# Gyrotropic suppression of skyrmion diffusion in a model Ta/CoFeB/MgO film

## Problem

A skyrmion stores a bit in the CoFeB layer of a Ta/CoFeB/MgO stack. The layer is flat: its energy does not depend on where the skyrmion sits, and no current flows. I want to know how far thermal agitation carries the skyrmion during a hold time, and whether more Gilbert damping would keep it closer to its starting point.

Given conditions:

- temperature $T$ = 300 K
- hold time $\tau$ = 10⁻⁵ s
- read-out distance $\ell$ = 1000 nm; the bit counts as misplaced if the skyrmion is farther than $\ell$ from its start at time $\tau$

Assumed parameters of the model film:

- magnetisation $M_s$ = 1.1 × 10⁶ A/m
- magnetic thickness $t_f$ = 1 nm
- Gilbert damping $\alpha$ = 0.02
- skyrmion radius $R_s$ = 200 nm
- wall-width parameter $w$ = 20 nm
- g-factor $g$ = 2

The skyrmion is rigid and massless. Its core points down in an up-magnetised film. With $r$ the distance from its centre, its polar angle $\theta$ follows the assumed profile

$$\theta(r)=2\arctan\frac{\sinh(R_s/w)}{\sinh(r/w)} .$$

Find:

1. the gyrocoupling $G$ and the drag coefficient $\Gamma$;
2. the diffusion constant $D$, and its ratio to that of an object with the same drag and no gyrocoupling;
3. the rms displacement and the misplacement probability after $\tau$;
4. the effect of doubling $\alpha$, and the damping at which $D$ is largest.

## Solution

### From the spin equation to a force equation

I write $\gamma=g\mu_B/\hbar>0$ and take the Landau–Lifshitz–Gilbert equation in the form

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad |\mathbf m|=1 .$$

Here $\mathbf B=-(M_st_f)^{-1}\,\delta E/\delta\mathbf m$ is the effective field, and $E$ is the energy of the film, whose magnetisation is uniform through the thickness. Taking the cross product with $\mathbf m$ from the left, and using $\mathbf m\cdot\dot{\mathbf m}=0$, I get

$$\gamma\,\mathbf B_\perp=\mathbf m\times\dot{\mathbf m}+\alpha\,\dot{\mathbf m},$$

where $\mathbf B_\perp$ is the part of the field perpendicular to $\mathbf m$.

Rigidity means $\mathbf m(\mathbf r,t)=\mathbf m_0(\mathbf r-\mathbf R(t))$, hence $\dot{\mathbf m}=-V_j\,\partial_j\mathbf m$ with $\mathbf V=\dot{\mathbf R}$ and a sum over $j=x,y$. I project the equation on $\partial_i\mathbf m$, multiply by $M_st_f/\gamma$ and integrate over the film. The left side becomes

$$M_st_f\int\mathbf B\cdot\partial_i\mathbf m\,dA=\frac{\partial E}{\partial R_i}=-F_i .$$

Two integrals remain on the right:

$$\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,dA=4\pi Q,\qquad \int\partial_i\mathbf m\cdot\partial_j\mathbf m\,dA=d\,\delta_{ij}.$$

The second is isotropic because the skyrmion is axisymmetric. Collecting signs, I arrive at the Thiele equation

$$G\,\hat{\mathbf z}\times\mathbf V+\Gamma\,\mathbf V=\mathbf F,\qquad G=\frac{4\pi QM_st_f}{\gamma},\qquad \Gamma=\frac{\alpha\,d\,M_st_f}{\gamma}.$$

Both coefficients have the unit (A/m)·m·(s T) = kg/s.

### Charge and drag integral

For an axisymmetric texture whose in-plane angle advances once with the azimuth, the charge density is $\sin\theta\,\theta'/r$. Therefore

$$4\pi Q=2\pi\int_0^\infty\sin\theta\,\theta'\,dr=2\pi\,[\cos\theta(0)-\cos\theta(\infty)]=-4\pi ,$$

so $Q=-1$. The angular average of the gradient terms gives

$$d=\pi\int_0^\infty\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)r\,dr .$$

I now measure lengths in units of $w$: $u=r/w$ and $\rho=R_s/w$. The profile obeys $d\theta/du=-\sin\theta\coth u$, with $\sin\theta=2\sinh\rho\,\sinh u/(\sinh^2u+\sinh^2\rho)$. Thus

$$d=4\pi\sinh^2\!\rho\int_0^\infty\frac{u\cosh^2u+u^{-1}\sinh^2u}{(\sinh^2u+\sinh^2\rho)^2}\,du .$$

With $\rho$ = 10, numerical integration gives $d$ = 63.466.

As a hand check I use the thin-wall form. For $\rho\gg1$, $\sin\theta\approx\operatorname{sech}(u-\rho)$ and $\coth u\approx1$ in the wall. Evaluating the slowly varying factors $u$ and $1/u$ at $u=\rho$, with $\int\operatorname{sech}^2v\,dv=2$, gives

$$d\approx2\pi\left(\rho+\frac1\rho\right),$$

which is 63.460 here.

### Part 1: the two coefficients

The gyromagnetic ratio is $\gamma$ = 1.759 × 10¹¹ rad/(s T). The model film then has

- $G$ = −7.86 × 10⁻¹⁴ kg/s
- $\Gamma$ = 7.94 × 10⁻¹⁵ kg/s

The ratio that controls the answer is

$$x=\frac{\Gamma}{|G|}=\frac{\alpha d}{4\pi|Q|},$$

and its value is 0.101. Magnetisation, thickness and $\gamma$ have cancelled from it.

### The thermal force

A flat landscape exerts no mean force, so $\mathbf F$ comes from the thermal field. The fluctuation–dissipation theorem for Gilbert damping at temperature $T$ gives a Gaussian field with zero mean and, after averaging through the thickness,

$$\langle B_a(\mathbf r,t)B_b(\mathbf r',t')\rangle=\frac{2\alpha k_BT}{\gamma M_st_f}\,\delta_{ab}\,\delta(\mathbf r-\mathbf r')\,\delta(t-t').$$

Its force on the skyrmion is $F_i=-M_st_f\int\mathbf B\cdot\partial_i\mathbf m\,dA$. Squaring and averaging brings back the drag integral:

$$\langle F_i(t)F_j(t')\rangle=\frac{2\alpha k_BT\,M_st_f}{\gamma}\,d\,\delta_{ij}\,\delta(t-t')=2k_BT\,\Gamma\,\delta_{ij}\,\delta(t-t').$$

The drag coefficient therefore also sets the strength of the random force. The correlator does not contain $\mathbf R$, and isotropy forbids a mean drift, so I treat the force as additive white noise.

### The diffusion constant

In components the Thiele equation reads

$$\begin{pmatrix}\Gamma&-G\\G&\Gamma\end{pmatrix}\begin{pmatrix}V_x\\V_y\end{pmatrix}=\begin{pmatrix}F_x\\F_y\end{pmatrix}.$$

Inverting the matrix, I find

$$\begin{pmatrix}V_x\\V_y\end{pmatrix}=\frac{1}{G^2+\Gamma^2}\begin{pmatrix}\Gamma&G\\-G&\Gamma\end{pmatrix}\begin{pmatrix}F_x\\F_y\end{pmatrix}.$$

The inverse matrix times its transpose is the unit matrix divided by $G^2+\Gamma^2$. The velocity is therefore white noise too:

$$\langle V_i(t)V_j(t')\rangle=\frac{2k_BT\,\Gamma}{G^2+\Gamma^2}\,\delta_{ij}\,\delta(t-t').$$

Integrating twice over time gives a variance $2D\tau$ for each coordinate, with

$$\boxed{D=\frac{k_BT\,\Gamma}{G^2+\Gamma^2}=\frac{k_BT}{|G|}\,\frac{x}{1+x^2}}$$

I check this by a second route. I give the object an auxiliary mass $\mu$, so that $\mu\dot{\mathbf V}=-\Gamma\mathbf V-G\,\hat{\mathbf z}\times\mathbf V+\mathbf F$. In equilibrium $\langle V_x^2\rangle=k_BT/\mu$, and the velocity correlation decays as $e^{-\Gamma t/\mu}\cos(Gt/\mu)$. Integrating it over time, with $s=t/\mu$,

$$D=k_BT\int_0^\infty e^{-\Gamma s}\cos(Gs)\,ds=\frac{k_BT\,\Gamma}{G^2+\Gamma^2}.$$

The mass cancels, and the massless result returns.

### Part 2: numbers for the diffusion

The thermal energy is $k_BT$ = 4.14 × 10⁻²¹ J. Since J/(kg/s) = m²/s, the model skyrmion has

$D$ = 5.27 × 10⁻⁹ m²/s.

An object with the same $\Gamma$ but $G=0$ would have $D_0=k_BT/\Gamma$ = 5.22 × 10⁻⁷ m²/s. The suppression factor is

$$\frac{D}{D_0}=\frac{\Gamma^2}{G^2+\Gamma^2}=\frac{x^2}{1+x^2},$$

which equals 0.0101.

The inverse matrix shows where the suppression comes from. A force of size $F$ produces a speed $F/\sqrt{G^2+\Gamma^2}$, which cannot exceed $F/|G|$ however small the drag becomes. Meanwhile the random force weakens with $\Gamma$. For $\Gamma\ll|G|$ this leaves

$$D\approx\frac{k_BT\,\Gamma}{G^2}=\frac{k_BT\,\gamma\,d}{16\pi^2Q^2M_st_f}\,\alpha ,$$

which is proportional to damping at fixed profile. For the present film the linear law gives 5.32 × 10⁻⁹ m²/s. It exceeds the full result by the factor $1+x^2$ = 1.010.

### Part 3: displacement and misplacement

The displacement is linear in Gaussian noise, so each coordinate is Gaussian with variance $2D\tau$. The distance $s$ from the start has the density

$$p(s)=\frac{s}{2D\tau}\,e^{-s^2/(4D\tau)} .$$

It follows that $\langle s^2\rangle=4D\tau$, and the rms displacement is

$\sqrt{4D\tau}$ = 459 nm.

Integrating the density from $\ell$ to infinity gives the misplacement probability

$$P=e^{-\ell^2/(4D\tau)},$$

with the value $P$ = 0.00870. This counts positions at the end of the hold time; an excursion beyond $\ell$ that has returned by then is not an error under the stated criterion.

### Part 4: more damping

Doubling $\alpha$ at fixed profile doubles $\Gamma$ and leaves $G$ unchanged. The diffusion constant changes by

$$\frac{D(2\alpha)}{D(\alpha)}=\frac{2(1+x^2)}{1+4x^2},$$

which is 1.94. The new values are

- $D$ = 1.02 × 10⁻⁸ m²/s
- $P$ = 0.0868

The extra damping makes misplacement more probable. With $G=0$ the same change would have halved the diffusion constant.

To find the turning point I differentiate:

$$\frac{d}{dx}\frac{x}{1+x^2}=\frac{1-x^2}{(1+x^2)^2}.$$

The derivative is positive for $x<1$ and negative for $x>1$, so the maximum lies at $\Gamma=|G|$, or

$$\alpha_*=\frac{4\pi|Q|}{d},\qquad D_{\max}=\frac{k_BT}{2|G|}.$$

For this profile $\alpha_*$ = 0.198 and $D_{\max}$ = 2.64 × 10⁻⁸ m²/s. The assumed damping and its doubled value both lie below $\alpha_*$, on the rising side of the curve.

Does more damping always make the skyrmion diffuse faster? The plot shows $D$ against $\alpha$ at $T$ = 300 K, with the film's magnetisation, thickness and skyrmion profile held fixed, beside the linear law and the constant $D_0$ of an object without gyrocoupling. The full result follows the rising linear law at small damping, peaks at $\alpha_*$, where the two limiting lines cross, and then falls towards $D_0$.

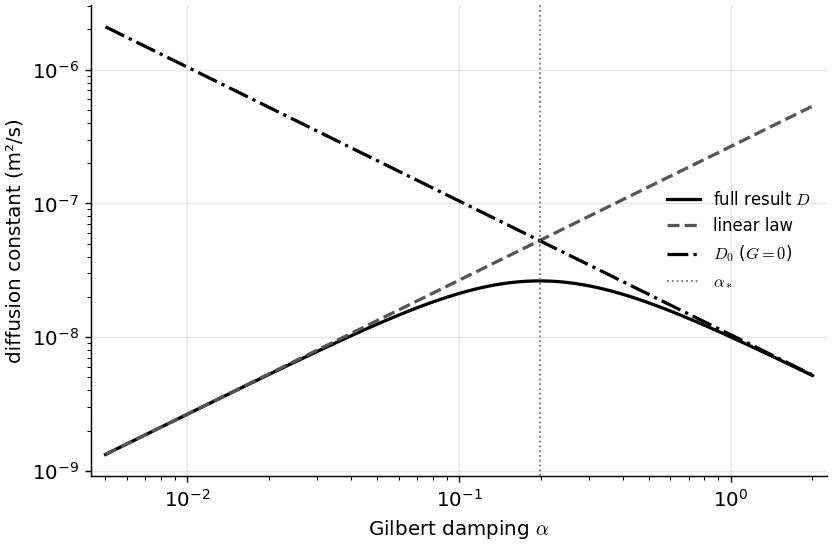

## Result

For the model film, $D$ = 5.27 × 10⁻⁹ m²/s, the rms displacement after the hold time is 459 nm, and the misplacement probability is 0.00870. To hold this bit more firmly by a small change of damping, I must lower $\alpha$. These conclusions rest on a rigid massless skyrmion, a flat landscape, thermal equilibrium and the assumed film parameters.